\section*{Margin comments on the generalised Bloch equation}

\paragraph{Conventions.}
Let $H=H_0+V$, with $H_0$ and $V$ Hermitian, act in a space of finite dimension. The orthonormal basis obeys $H_0|i\rangle=E_i|i\rangle$, and $V_{ij}=\langle i|V|j\rangle$. The projector $P$ selects $d$ basis states, labelled $a,b$, which span the model space; $Q=1-P$ selects the rest, labelled $r,s$. Both projectors commute with $H_0$. The energies $E_a$ need not be equal. Orders count powers of $\lambda$ after the replacement $V\to\lambda V$, and $\lambda=1$ restores $H$.

\paragraph{Problem 1. At ``introduce the wave operator'': does it exist?}
Choose $d$ orthonormal eigenvectors, $H\Psi_k=\varepsilon_k\Psi_k$, whose projections $\phi_k=P\Psi_k$ are linearly independent. Construct $\Omega$ with $\Omega\phi_k=\Psi_k$ and $\Omega Q=0$. Are the $\phi_k$ orthogonal?

\emph{Solution.}
The $\phi_k$ form a basis of the model space, so that space contains a dual basis with $\langle\tilde\phi_k|\phi_l\rangle=\delta_{kl}$. The two requirements fix $\Omega$ on every vector:
\begin{equation}
\Omega=\sum_{k=1}^{d}|\Psi_k\rangle\langle\tilde\phi_k| .
\label{eq:omega}
\end{equation}
Projection gives $P\Omega=\sum_k|\phi_k\rangle\langle\tilde\phi_k|=P$. This is intermediate normalisation, which can be written
\begin{equation}
\Omega=\Omega P=P+\chi,\qquad \chi=Q\chi P .
\label{eq:norm}
\end{equation}
Orthonormality of the $\Psi_k$ now reads
\begin{equation}
\langle\phi_k|S|\phi_l\rangle=\delta_{kl},\qquad
S=\Omega^\dagger\Omega=P+\chi^\dagger\chi .
\label{eq:metric}
\end{equation}
The projections are thus orthonormal in the metric $S$. Their ordinary overlap for $k\ne l$ is $-\langle\phi_k|\chi^\dagger\chi|\phi_l\rangle$, which need not vanish.

\paragraph{Problem 2. At ``it follows that'': where do the unknown energies go?}
Find an operator on the model space with eigenvalues $\varepsilon_k$, and an equation for $\Omega$ that contains no $\varepsilon_k$.

\emph{Solution.}
Apply $P$ to $H\Omega\phi_k=\varepsilon_k\Psi_k$ to obtain $PH\Omega\phi_k=\varepsilon_k\phi_k$. Since $PH_0\chi=0$, the required operator is
\begin{equation}
H_{\rm eff}=PH\Omega P=PH_0P+PV\Omega P .
\label{eq:heff}
\end{equation}
Next, $\Omega H_{\rm eff}\phi_k=\varepsilon_k\Psi_k=H\Omega\phi_k$. The energies have dropped out between the outer members, and the $\phi_k$ span the model space, so
\begin{equation}
H\Omega=\Omega H_{\rm eff}.
\label{eq:inter}
\end{equation}
Insert \eqref{eq:heff} and collect the terms with $H_0$ on one side:
\begin{equation*}
\Omega H_0P-H_0\Omega P=V\Omega P-\Omega PV\Omega P .
\end{equation*}
In the last term write the left factor as $\Omega=P+\chi$. Its part $P$ removes the model-space component of $V\Omega P$ and leaves the generalised Bloch equation,
\begin{equation}
[\Omega,H_0]P=QV\Omega P-\chi PV\Omega P .
\label{eq:bloch}
\end{equation}
No step required $V$ to be small. Every choice of eigenvectors admitted in Problem 1 solves \eqref{eq:bloch}, so a further condition is needed to select one solution.

\paragraph{Problem 3. At ``expand in $V$'': which solution, and whose denominator?}
Assume $E_b\ne E_r$ for all $b$ and $r$. Find $H_{\rm eff}$ through second order.

\emph{Solution.}
Because $[P,H_0]=0$, the left side of \eqref{eq:bloch} has the elements $(E_b-E_r)\chi_{rb}$. Hence
\begin{equation}
(E_b-E_r)\chi_{rb}=V_{rb}+\sum_sV_{rs}\chi_{sb}-\sum_a\chi_{ra}V_{ab}
-\sum_{a,s}\chi_{ra}V_{as}\chi_{sb}.
\label{eq:comp}
\end{equation}
At $\lambda=0$ this system is solved by $\chi=0$, and its Jacobian is diagonal with the nonzero entries $E_b-E_r$. By the implicit function theorem there is a unique solution that vanishes at $\lambda=0$ and is analytic near it. This is the solution that the expansion selects. Comparing orders,
\begin{equation}
\chi^{(1)}_{rb}=\frac{V_{rb}}{E_b-E_r},\qquad
\chi^{(2)}_{rb}=\frac{\sum_sV_{rs}\chi^{(1)}_{sb}-\sum_a\chi^{(1)}_{ra}V_{ab}}{E_b-E_r}.
\label{eq:chi}
\end{equation}
By \eqref{eq:heff}, $\chi^{(n)}$ contributes $PV\chi^{(n)}$ to $H_{\rm eff}$ in order $n+1$. Therefore
\begin{equation}
\begin{aligned}
\langle a|H_{\rm eff}|b\rangle&=E_a\delta_{ab}+V_{ab}+H^{(2)}_{ab}+O(V^3),\\
H^{(2)}_{ab}&=\sum_r\frac{V_{ar}V_{rb}}{E_b-E_r}.
\end{aligned}
\label{eq:second}
\end{equation}
The denominator carries the energy of the ket, because $\chi$ acts on the ket. The term $-\chi PV\Omega P$ starts in $\chi^{(2)}$ and so does not affect $H_{\rm eff}$ below third order.

\paragraph{Problem 4. At ``symmetrise'': why is that allowed?}
Find the non-Hermitian part of \eqref{eq:second} and remove it by a transformation that preserves the eigenvalues of $H_{\rm eff}$.

\emph{Solution.}
From \eqref{eq:metric} and \eqref{eq:chi}, $S=P+S^{(2)}+O(V^3)$ with
\begin{equation*}
S^{(2)}_{ab}=\sum_r\frac{V_{ar}V_{rb}}{(E_a-E_r)(E_b-E_r)} .
\end{equation*}
Subtracting the two reciprocal denominators gives
\begin{equation}
H^{(2)}_{ab}-H^{(2)*}_{ba}=(E_a-E_b)\,S^{(2)}_{ab}.
\label{eq:anti}
\end{equation}
The second-order matrix is therefore Hermitian for a degenerate model space, and non-Hermitian as soon as $S^{(2)}$ connects two states of unequal energy.

Multiply \eqref{eq:inter} from the left by $\Omega^\dagger$: the product $SH_{\rm eff}=\Omega^\dagger H\Omega$ is Hermitian. On the model space $S$ is positive definite and has an invertible positive square root. Thus
\begin{equation}
\bar H=S^{1/2}H_{\rm eff}S^{-1/2}=S^{-1/2}\,\Omega^\dagger H\Omega\,S^{-1/2}
\label{eq:similar}
\end{equation}
has the eigenvalues $\varepsilon_k$ by its first form and is Hermitian by its second. With $S^{\pm1/2}=P\pm\frac12S^{(2)}+O(V^3)$,
\begin{equation*}
\bar H=H_{\rm eff}+\tfrac12[S^{(2)},H_0]+O(V^3).
\end{equation*}
The added term has the elements $\frac12(E_b-E_a)S^{(2)}_{ab}$, which is minus one half of \eqref{eq:anti}. Through second order, then,
\begin{equation}
\bar H_{ab}=E_a\delta_{ab}+V_{ab}
+\frac12\sum_rV_{ar}V_{rb}\left(\frac1{E_a-E_r}+\frac1{E_b-E_r}\right).
\label{eq:herm}
\end{equation}
It is the \emph{reciprocals} of the denominators that are averaged. With $D_a=E_a-E_r$ and $D_a+D_b\ne0$,
\begin{equation*}
\frac12\left(\frac1{D_a}+\frac1{D_b}\right)-\frac{2}{D_a+D_b}
=\frac{(D_a-D_b)^2}{2D_aD_b(D_a+D_b)},
\end{equation*}
so a single mean denominator gives a different term whenever $E_a\ne E_b$.

\paragraph{Problem 5. At ``provided the series converges'': what is an intruder?}
Take one model state $b$ and one outside state $r$, with $\Delta=E_b-E_r\ne0$, a real coupling $V_{br}=v\ne0$ and $V_{bb}=V_{rr}=0$. Find the radius of convergence in $\lambda$.

\emph{Solution.}
Equation \eqref{eq:comp} becomes $\Delta\,\chi=\lambda v-\lambda v\chi^2$. The root that vanishes at $\lambda=0$ gives the energy shift
\begin{equation}
\delta=\lambda v\chi=\frac{\Delta}{2}\left(\sqrt{1+\frac{4\lambda^2v^2}{\Delta^2}}-1\right)
=\frac{\lambda^2v^2}{\Delta}-\frac{\lambda^4v^4}{\Delta^3}+\dots
\label{eq:two}
\end{equation}
Its singularities are the branch points $\lambda=\pm i\Delta/(2v)$, so the radius is
\begin{equation}
\lambda_c=\frac{|\Delta|}{2|v|}.
\label{eq:radius}
\end{equation}
For $\lambda_c<1$ the series diverges at $\lambda=1$, although the root itself remains finite. In a larger system we call $r$ an intruder if $\lambda_c<1$ for the pair formed with some model state $b$, that pair being taken alone.

\paragraph{Problem 6. At ``choose a model space'': calcium $4s^2$, $4p^2$, $3d^2$.}
Model the two valence electrons of Ca by five ${}^1S_0$ states, numbered 1 to 5: $4s^2$, $4p^2$, $3d^2$, $4s6s$, $4p5p$. The first three span the model space. Put the diagonal of $H$ into $H_0$ and set $E_1=0$. Take the assumed energies $E_2=5.0$, $E_3=6.0$, $E_4=5.1$ and $E_5=10.0$ eV, and the assumed couplings
\begin{equation*}
V=\begin{pmatrix}
0 & -0.5 & 0.3 & 0.1 & 0.3 \\
-0.5 & 0 & -0.3 & 0.3 & 0.5 \\
0.3 & -0.3 & 0 & 0.1 & -0.3 \\
0.1 & 0.3 & 0.1 & 0 & 0.2 \\
0.3 & 0.5 & -0.3 & 0.2 & 0
\end{pmatrix}\ \mathrm{eV}.
\end{equation*}
All results below belong to this model. Identify the intruder and form both second-order matrices.

\emph{Solution.}
Equation \eqref{eq:radius} gives $\lambda_c=0.167$ for the pair $4p^2$, $4s6s$. The smallest value among the other five pairs is $4.5$, so $4s6s$ is the one intruder. For its pair with $4p^2$, the second-order shift is $-0.900$ eV, whereas the closed form in \eqref{eq:two} gives $-0.254$ eV.

Summing over $r=4,5$ in \eqref{eq:second} gives, through second order,
\begin{equation*}
H_{\rm eff}=\begin{pmatrix}
-0.011 & -0.830 & 0.334 \\
-0.521 & 4.050 & -0.229 \\
0.307 & -0.570 & 5.989
\end{pmatrix}\ \mathrm{eV}.
\end{equation*}
The small denominator $E_2-E_4$ enters the second column, whose ket is $4p^2$. The difference between the elements $23$ and $32$ is $0.341$ eV, in agreement with \eqref{eq:anti} and $S^{(2)}_{23}=-0.341$. Equation \eqref{eq:herm} shares that denominator between the second row and the second column:
\begin{equation*}
\bar H=\begin{pmatrix}
-0.011 & -0.675 & 0.320 \\
-0.675 & 4.050 & -0.400 \\
0.320 & -0.400 & 5.989
\end{pmatrix}\ \mathrm{eV}.
\end{equation*}

\paragraph{Problem 7. At ``diagonalise'': does Hermiticity cure the intruder?}
Compare the eigenvalues of this $\bar H$ with those of the five-state $H$. Then move $4s6s$ into the model space and repeat.

\emph{Solution.}
For the enlarged space, use \eqref{eq:herm} with $a,b=1,\dots,4$ and the single outside state $r=5$. The table lists the four lowest levels in eV, with the weight $w_k=\langle\Psi_k|P|\Psi_k\rangle$ in the original three-state space. The three eigenvectors of largest weight are $k=1,2,4$, and the eigenvalues for $d=3$ are assigned to them in ascending order.
\begin{equation*}
\begin{array}{c|cccc}
k & \varepsilon_k & w_k & \bar H,\ d=3 & \bar H,\ d=4 \\ \hline
1 & -0.0770 & 0.998 & -0.1308 & -0.0795 \\
2 & 4.7040 & 0.640 & 4.0574 & 4.7039 \\
3 & 5.3081 & 0.357 & \mbox{--} & 5.3103 \\
4 & 6.0741 & 0.988 & 6.1011 & 6.0757
\end{array}
\end{equation*}
With $d=3$ the second level lies $0.65$ eV too low, although $\bar H$ is Hermitian. The projections of $\Psi_1,\Psi_2,\Psi_4$ are independent: their determinant has modulus $0.79$. Hence \eqref{eq:omega} supplies a solution of \eqref{eq:bloch} whose $H_{\rm eff}$ reproduces all three energies. The error therefore comes from the second-order approximation.

With $d=4$ the coupling $V_{24}$ belongs to $PVP$ and is treated by diagonalisation, while $E_2-E_4$ appears in no denominator. The smallest pair radius is now $5.0$, so no intruder remains. The largest error among the four levels is $2.5$ meV, more than fifty times smaller than the error of the second level in the $4s^2$, $4p^2$, $3d^2$ space.

The error of the second level for $d=3$ is compared in the figure with the largest error among the four levels for $d=4$, both measured from the five-state $H$, as $E_4$ varies with the other energies and all couplings fixed. Below $E_4=5.6$ eV in the plotted range, $4s6s$ is an intruder, and the error for $d=3$ grows steeply as $E_4$ approaches $E_2=5.0$ eV. With $4s6s$ inside the model space, the error stays at a few meV throughout.

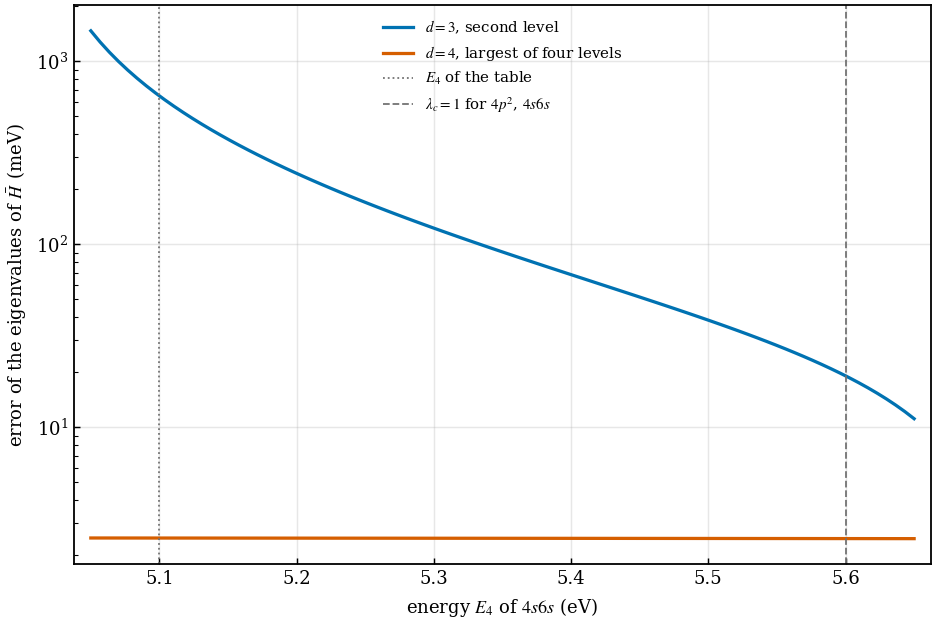

